Faraday A, B and C terms: limits and scaling

1. Premises

Light of photon energy E travels along a magnetic field B, and absorption is electric-dipole. Left (L) circular light raises the angular momentum projection M by one; right (R) light lowers it. The absorbances define ΔA = A_L − A_R and A = (A_L + A_R)/2. With b = μ_B B, a state shifts by gMb, where g > 0.

In the rigid-shift model every Zeeman component keeps the same unit-area shape f and moves by an energy δ. With Boltzmann population p of its initial state, squared transition dipoles s_L and s_R, and Δs = s_L − s_R,

ΔA/E = γ Σ p Δs f(E − δ),  (1)

where γ collects concentration, path length and constants. At zero field, time reversal pairs components of opposite Δs, so the sum vanishes.

Predict: in how many ways can a weak field undo this cancellation?

In three: it changes δ, Δs and p. To first order in b,

ΔA/E = γb[A₁(−df/dE) + (B₀ + C₀/kT)f],  A/E = γD₀f.  (2)

Here bA₁ = Σ p Δs δ, bB₀ = Σ p × (change of Δs), bC₀/kT = Σ Δs × (change of p), and D₀ = Σ p(s_L + s_R)/2.

2. Dimensions

Predict: which energy divides b in each term?

Differentiating f brings in the width Γ, mixing two states brings in their gap ΔW, and populations bring in kT. For comparable moments and strengths the terms therefore scale as 1/Γ : 1/ΔW : 1/kT. Define

u = gb/Γ,  v = 2gb/ΔW,  w = gb/kT.

Take the Gaussian f = exp(−x²)/(Γ√π), with x = (E − E₀)/Γ and band centre E₀. Measure the signal as S = ΔA/[EγD₀f(E₀)]. A crossover is the point where a linear asymptote reaches the saturation value.

3. Field against width: the A term

For ¹S → ¹P or A₁g → T₁u, the excited states M = ±1 absorb L and R light respectively, each with strength D₀. So does an isolated planar pair, A₁g → Eu, with its fourfold axis along the field. Their shifts are ±gb, so

A₁/D₀ = 2g,

with g that of the excited state. The nondegenerate ground state gives C₀ = 0. Equation (1) becomes

S = exp[−(x − u)²] − exp[−(x + u)²] = 2 exp(−x² − u²) sinh(2xu).  (3)

Predict: does doubling a weak field move the two lobes apart or make them taller?

Expanding in u,

S = 4ux exp(−x²)[1 + u²(2x²/3 − 1) + …].

The extrema obey x tanh(2xu) = u. For u ≪ 1 they lie at x ≈ ±(1 + u²/3)/√2, with height

S_max ≈ 2√(2/e) u (1 − 2u²/3).

To leading order the lobes double in height and stay in place. For u ≫ 1 they follow x ≈ ±u, and S_max ≈ 1 − exp(−4u²). The crossover is u = √(e/8).

4. Field against gap: the B term

Let a distortion split the planar pair by ΔW. In the basis M = ±1 the Hamiltonian has diagonal elements ±gb and off-diagonal elements ΔW/2. Its eigenvalues are ±Ω, where Ω = √(g²b² + ΔW²/4).

The upper eigenvector has weights (1 ± gb/Ω)/2 on M = ±1, and the lower has them reversed. Hence Δs = ±D₀gb/Ω, with D₀ belonging to the whole pair. Putting r = Ω/Γ,

S = (gb/Ω){exp[−(x − r)²] − exp[−(x + r)²]}.  (4)

The prefactor equals v/√(1 + v²). It is v(1 − v²/2 + …) for v ≪ 1 and 1 − 1/(2v²) + … for v ≫ 1, with crossover at v = 1. Thus B₀ = ±2gD₀/ΔW for the upper and lower bands, and resolved bands (r ≫ 1) have weak-field peaks ±v.

Predict: does the signal diverge as ΔW → 0?

It stays finite. For r ≪ 1 the braces in (4) are proportional to Ω, which cancels the denominator:

S ≈ 4ux exp(−x²)[1 + r²(2x²/3 − 1)].

Two opposite B terms have merged into the A term. The crossover r = √(e/8) corresponds in weak fields to ΔW = Γ√(e/2).

5. Field against temperature: the C term

Invert the unsplit scheme, making M = ±1 the ground doublet and M = 0 the excited state. Each line has strength 2D₀. The lower level, M = −1, absorbs L light, and the lower and upper populations are (1 ± tanh w)/2. Then

S = (1 + tanh w) exp[−(x − u)²] − (1 − tanh w) exp[−(x + u)²].

Predict: what survives integration over the band?

The shifts drop out, leaving ∫S dx = 2√π tanh w. Here tanh w = w − w³/3 + … for w ≪ 1 and 1 − 2exp(−2w) + … for w ≫ 1, with crossover at w = 1. To first order S = (4ux + 2w) exp(−x²), so C₀/D₀ = 2g and the C peak is 2w.

The first-order A, resolved B and C peaks are therefore 2gb times

√(2/e)/Γ,  1/ΔW,  1/kT.

The C peak exceeds the A peak when kT < Γ√(e/2). Equation (2) holds when each of u, v and w present in the level scheme is small.

6. A model Q band

Represent the Q band of zinc phthalocyanine by an isolated A₁g → Eu transition with assumed Γ = 20 meV and g = 2. The split variant has an assumed ΔW = 100 meV, and the inverted variant keeps the same Γ and g. All results belong to these models. With the axis along B = 1 T, at 300 K:

A term, degenerate pair: u = 0.00579, peak 0.00993, crossover field 101 T.

B term, split pair: v = 0.00232, peak 0.00232, crossover field 432 T.

C term, inverted pair: w = 0.00448, peak 0.00896, crossover field 223 T.

The leading fractional correction lowers the A peak by 2.2 × 10⁻⁵. In the inverted variant the A and C peaks are equal at 271 K. Cooling it to 2 K brings the crossover field down to 1.49 T, and the band area falls 12.7 % below its linear value.

The signal S is plotted against the field for Γ = 20 meV, g = 2 and ΔW = 100 meV: the A and B terms by their peak heights, and the C term by its band area divided by √π, which is 2 tanh w, at 300 K and 2 K. Each curve rises linearly, bends near its crossover field and saturates, at 1 for the A and B terms and at 2 for the C term. Cooling shifts the C curve to lower fields without changing its saturation value.

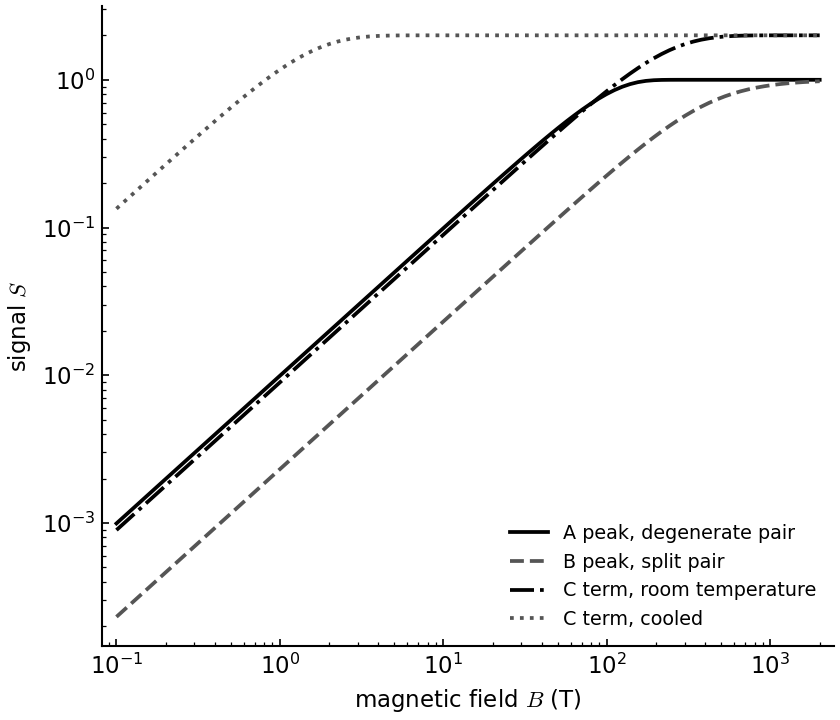

Predict: does A₁/D₀ = 2g survive random orientation of the planar molecule?

Tilt the axis by θ from the field and call the aligned strength d. The shifts become ±gb cos θ. Projecting the circular polarisations onto the plane gives strengths d(1 ± cos θ)²/4, so Δs = ±d cos θ. Summing over both states,

A₁ = 2gd cos²θ,  D₀ = d(1 + cos²θ)/2.

Since cos²θ averages to 1/3, the averages are 2gd/3 and 2d/3. Randomly oriented planar molecules thus have A₁/D₀ = g, and the model's A peak becomes 0.00497.